The curves don't end at a finite wavenumber at 45°. Their left ends are at 1° short of 45°, and a logarithmic axis has no zero, so the critical tilt itself lies infinitely far to the left.

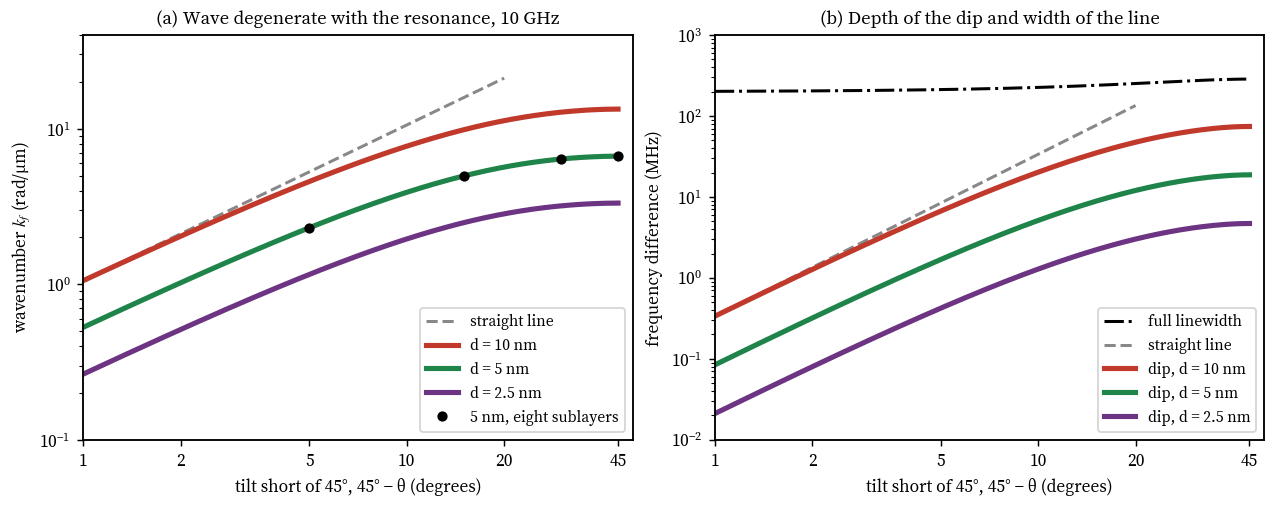

To see what happens there, use the slopes. Near the left edge of (a), the red curve follows the dashed line, which climbs one decade in $k_f$ for each decade in angle. In (b), the dashed line climbs two. So if $\delta = 45° - \theta$, with $\theta$ the magnetization's tilt out of the film plane, $k_f\propto\delta$ and the dip $\propto\delta^2$. Both go to zero at 45°.

Now compare colours at any fixed angle. Each halving of the thickness $d$ lowers $k_f$ by the same step; the step in the dip is that factor squared. Together:

$$k_f\propto d\,\delta,\qquad \text{dip}\propto (d\,\delta)^2 .$$

The reason is a competition. For waves running along the in-plane projection of the magnetization, dipolar fields lower the squared frequency by an amount proportional to $k\,d\,\delta$, while exchange raises it as $k^2$. They balance at $k_f\propto d\,\delta$. The lowest point lies halfway to $k_f$, so its depth goes as $k_f^2$.

**Try it on a film that isn't drawn:** $d=4$ nm, 0.5° short of 45°. Start from the left end of red (10 nm, 1°). The product $d\,\delta$ shrinks by $0.4\times0.5=0.2$, so multiply your reading in (a) by 0.2 and your reading in (b) by 0.04. You should get about 0.2 rad/µm and a little over 0.01 MHz.

Keep $\delta$ below about 2°, where red still hugs the dashed lines, and keep the film thin: the model, with permalloy-like parameters, assumes the same motion through the whole thickness.

One caution for experiments: the vanishing wave belongs to the undamped frequencies. Compare your 0.01 MHz with the dash-dotted linewidth in (b), and you'll see why the measured line needn't change abruptly at 45°.